# Maximum receding speed before film entrainment

**Lecturer:** A wafer is pulled out of a liquid at speed $V$. The contact line recedes relative to the solid at speed $U>0$, towards the liquid. In steady withdrawal the line stands still in the laboratory, so $U=V$. The claim is that a steady state requires

$$U\le U_{\max}=\frac{\gamma\,\theta_e^{3}}{9\sqrt3\,\mu L},$$

and that at the limit the dynamic angle is $\theta_e/\sqrt3$. Here $\gamma$ is the surface tension, $\mu$ the viscosity, $\theta_e$ the equilibrium contact angle in radians, and $L$ a logarithm that we shall meet below.

**Student:** Before I accept a formula, I want the premises.

**Lecturer:** There are five.

1. The liquid is Newtonian, its inertia and weight are neglected near the line, and it does not slip on the solid. The gas exerts no shear.
2. Near the line the liquid is a straight wedge of small angle $\theta$, with thickness $h=\theta x$ at distance $x$ from the line.
3. The wedge description holds for $x_{\min}<x<x_{\max}$. Both cutoffs are constants, independent of $U$ and $\theta$.
4. The solid is uniform and has a single equilibrium angle $\theta_e$, without hysteresis.
5. The power of the unbalanced tension at the line is dissipated entirely by viscous flow in the wedge.

These define the small-angle de Gennes wedge model with constant logarithm.

## The flow in the wedge

**Student:** Start with the flow, then. Why not say that the liquid moves at $U$ and be done?

**Lecturer:** Because it sticks to the solid. Work in the frame of the solid, with $z$ measured from its surface and velocity $u$ positive towards the bulk liquid. The wedge translates at $U$ without changing shape. Let $\bar u$ be the velocity averaged over the thickness. At a fixed point of the solid, mass conservation reads

$$\frac{\partial h}{\partial t}+\frac{\partial (h\bar u)}{\partial x}=0 .$$

For a translating shape, $\partial h/\partial t=-U\,\partial h/\partial x$. Hence $h(\bar u-U)$ does not depend on $x$. It vanishes at the tip, where no liquid enters or leaves, so $\bar u=U$ throughout.

**Student:** That fixes the mean. What about the profile?

**Lecturer:** For a small slope the lubrication equations apply: the pressure $p$ does not vary across the thickness, and $\mu\,\partial^2u/\partial z^2=\partial p/\partial x$. The right side is independent of $z$, so $u$ is a parabola in $z$. With $u=0$ at $z=0$ and $\partial u/\partial z=0$ at $z=h$, it is $u=A(2hz-z^2)$. Its mean is

$$\bar u=\frac{A}{h}\int_0^h(2hz-z^2)\,dz=\frac{2Ah^2}{3}.$$

Setting this equal to $U$ gives $A=3U/(2h^2)$, and therefore

$$u(z)=\frac{3U}{2h^2}\,(2hz-z^2),\qquad \frac{\partial u}{\partial z}=\frac{3U}{h^2}\,(h-z).$$

**Student:** I object. Your parabola needs a pressure gradient. A pressure gradient means a varying curvature of the surface, and you drew the surface straight.

**Lecturer:** The objection is correct, and premise 2 is where the model takes its decision. The bending is left out, and one angle $\theta$ represents the slope both in the dissipation and in the tension balance. What follows is a result of that model.

## The dissipation

**Lecturer:** The viscous power per unit area of solid is

$$\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2dz
=\frac{9\mu U^2}{h^4}\int_0^h(h-z)^2\,dz
=\frac{3\mu U^2}{h}.$$

Insert $h=\theta x$ and integrate along the wedge. Per unit length of contact line,

$$D=\int_{x_{\min}}^{x_{\max}}\frac{3\mu U^2}{\theta x}\,dx
=\frac{3\mu L}{\theta}\,U^2,\qquad
L=\ln\frac{x_{\max}}{x_{\min}} .$$

**Student:** Why keep $x_{\min}$? Let the wedge run to the line itself.

**Lecturer:** Then $x_{\min}\to0$, the logarithm diverges, and any nonzero speed would cost infinite power. The inner cutoff keeps $D$ finite. Dividing $D$ by $U$ gives the viscous drag per unit length, $3\mu LU/\theta$. At fixed speed it grows as the wedge becomes thinner.

## The driving force

**Student:** And what pulls the line back towards the liquid?

**Lecturer:** The three tensions, projected on the solid. The solid–liquid tension $\gamma_{SL}$ and the component $\gamma\cos\theta$ pull towards the liquid. The solid–vapour tension $\gamma_{SV}$ pulls the other way. The net force per unit length towards the liquid is

$$F=\gamma_{SL}+\gamma\cos\theta-\gamma_{SV}.$$

At equilibrium $F=0$ and $\theta=\theta_e$, which is Young's law, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta_e$. Substitution gives

$$F=\gamma(\cos\theta-\cos\theta_e).$$

Receding motion needs $F>0$, hence $\theta<\theta_e$. To leading order in small angles, $\cos\theta=1-\theta^2/2$, so

$$F=\frac{\gamma}{2}\,(\theta_e^2-\theta^2).$$

## Speed as a function of angle

**Lecturer:** Premise 5 says $FU=D$:

$$\frac{\gamma}{2}(\theta_e^2-\theta^2)\,U=\frac{3\mu L}{\theta}\,U^2 .$$

For $U\neq0$ divide by $U$ and solve:

$$U(\theta)=\frac{\gamma}{6\mu L}\,\theta\,(\theta_e^2-\theta^2),\qquad 0<\theta<\theta_e .$$

**Student:** This looks wrong to me. A smaller angle gives a larger force. Pull the wafer faster, the angle drops, the force rises, and the line keeps up. Where would a limit come from?

**Lecturer:** From the drag. As $\theta\to0$ the force rises towards the finite value $\gamma\theta_e^2/2$, while the drag coefficient $3\mu L/\theta$ grows without bound. Their ratio, which is the speed, tends to zero. It also vanishes at $\theta=\theta_e$, where the force is zero. Between these ends $U$ is positive, so it has a maximum.

With $L$ constant, the derivative is

$$\frac{dU}{d\theta}=\frac{\gamma}{6\mu L}\,(\theta_e^2-3\theta^2).$$

It is positive below $\theta_m=\theta_e/\sqrt3$, zero there, and negative above. The maximum is therefore

$$U_{\max}=\frac{\gamma}{6\mu L}\cdot\frac{\theta_e}{\sqrt3}\cdot\left(\theta_e^2-\frac{\theta_e^2}{3}\right)
=\frac{\gamma}{6\mu L}\cdot\frac{2\theta_e^3}{3\sqrt3}
=\frac{\gamma\theta_e^3}{9\sqrt3\,\mu L}.$$

**Student:** Can you show me the bound without calculus?

**Lecturer:** Put $\theta_e^2=3\theta_m^2$. Then $U_{\max}=\gamma\,(2\theta_m^3)/(6\mu L)$, and

$$U_{\max}-U(\theta)=\frac{\gamma}{6\mu L}\left(2\theta_m^3-3\theta_m^2\theta+\theta^3\right)
=\frac{\gamma}{6\mu L}\,(\theta-\theta_m)^2(\theta+2\theta_m).$$

For positive $\theta$ the right side is never negative, and it vanishes at $\theta=\theta_m$ alone. No angle in the wedge model gives a steady speed above $U_{\max}$.

The receding speed $U(\theta)$, in units of $U_{\max}$, is plotted against $\theta/\theta_e$, with $\gamma$, $\mu$, $L$ and $\theta_e$ held fixed. It rises from zero to a single maximum at $\theta_m$ and falls back to zero at $\theta_e$, so each speed between zero and $U_{\max}$ occurs at two angles.

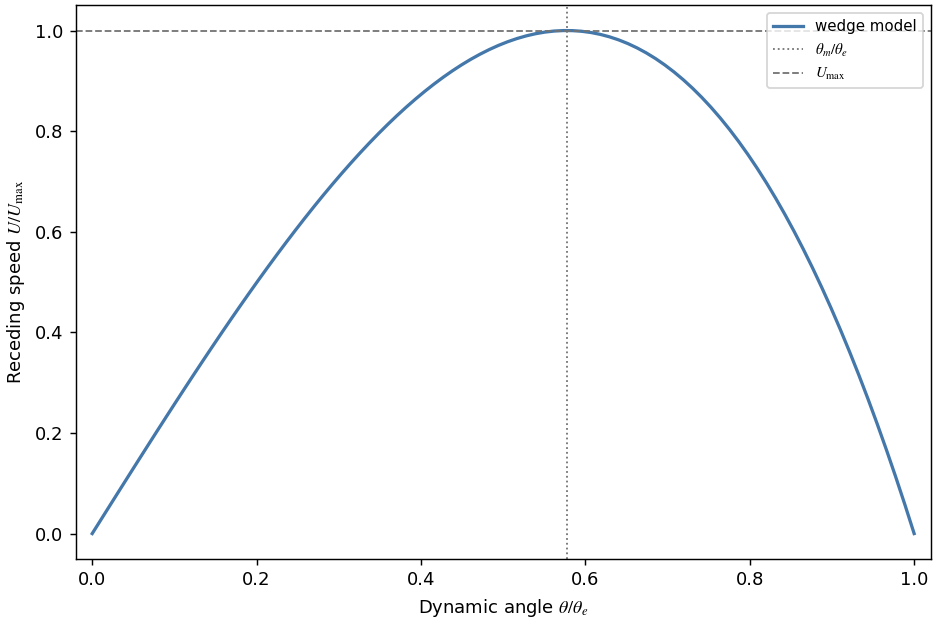

## Why exceeding the limit leaves a film

**Student:** So above $U_{\max}$ there is no steady wedge. That doesn't prove that a film appears. And below $U_{\max}$ your curve gives two angles for each speed. Which one does the liquid take?

**Lecturer:** Both questions need the motion of the line in the laboratory, and two further premises. First, $U(\theta)$ also holds while $\theta$ changes slowly. Second, the outer meniscus fixes the angle through the line's displacement $s$ in the direction of withdrawal: $\theta=\Theta(s)$, where $\Theta$ is smooth with $\Theta'(s)<0$, starts at $\Theta(0)=\theta_e$ and reaches zero at a finite displacement $s_0$.

The solid carries the line along at $V$, while the line recedes relative to the solid at $U$. Thus

$$\frac{ds}{dt}=V-U(\theta),\qquad
\frac{d\theta}{dt}=\Theta'(s)\,\bigl[V-U(\theta)\bigr].$$

A steady state has $U(\theta)=V$. A small deviation $\delta\theta$ from it obeys, to first order,

$$\frac{d\,\delta\theta}{dt}=-\Theta'(s)\,\frac{dU}{d\theta}\,\delta\theta .$$

Since $-\Theta'>0$, the deviation decays where $dU/d\theta<0$, which means $\theta>\theta_m$. It grows where $\theta<\theta_m$. For $0<V<U_{\max}$ the larger of the two angles is the stable one. A line starting at $\theta_e$ meets that angle first as $\theta$ falls, and settles there.

**Student:** And for $V>U_{\max}$?

**Lecturer:** Then $ds/dt\ge V-U_{\max}>0$ at every angle. The line cannot stop, and $s$ reaches $s_0$ within a time no longer than $s_0/(V-U_{\max})$. The angle is then zero. Since $U(\theta)\to0$ as $\theta\to0$, the line has stopped receding relative to the solid and is carried along at speed $V$. The solid takes liquid with it, and this is film entrainment.

## A rinse liquid on an oxidized wafer

**Student:** Now give me numbers: water on silicon oxide, with an angle of 15 degrees.

**Lecturer:** I'll treat it as a model system, a water-like rinse liquid on an oxide-covered silicon wafer, with $\theta_e$ equal to your angle. I assume a surface tension $\gamma=$ 0.07 N/m, a viscosity $\mu=$ 0.001 Pa s, and cutoffs $x_{\min}=$ 1 nm and $x_{\max}=$ 100 µm. The speed below belongs to this model.

The angle must be in radians: $\theta_e=$ 0.262. The logarithm is $L=\ln(x_{\max}/x_{\min})=$ 11.5. Hence

$$U_{\max}=\frac{\gamma\theta_e^3}{9\sqrt3\,\mu L}=7.00\ \text{mm/s},$$

and the dynamic angle at the limit is $\theta_e/\sqrt3$, or 8.66 degrees.

**Student:** Check the balance for me at that point. I don't trust a cube.

**Lecturer:** The driving force is $\gamma(\theta_e^2-\theta_m^2)/2=\gamma\theta_e^2/3=$ 0.00160 N/m. The drag is $3\mu LU_{\max}/\theta_m=$ 0.00160 N/m. They agree, as the power balance demands.

**Student:** One last complaint. Is 15 degrees a small angle?

**Lecturer:** We can test the step that replaced the cosines. Keep $F=\gamma(\cos\theta-\cos\theta_e)$, leave the wedge dissipation as it is, and maximize

$$U(\theta)=\frac{\gamma\,\theta}{3\mu L}\,(\cos\theta-\cos\theta_e)$$

numerically. The maximum becomes 6.95 mm/s, which is lower than the small-angle value by 0.76 percent. For this model wafer, a steady receding line without an entrained film therefore requires, in the small-angle form, a withdrawal speed of at most 7.00 mm/s.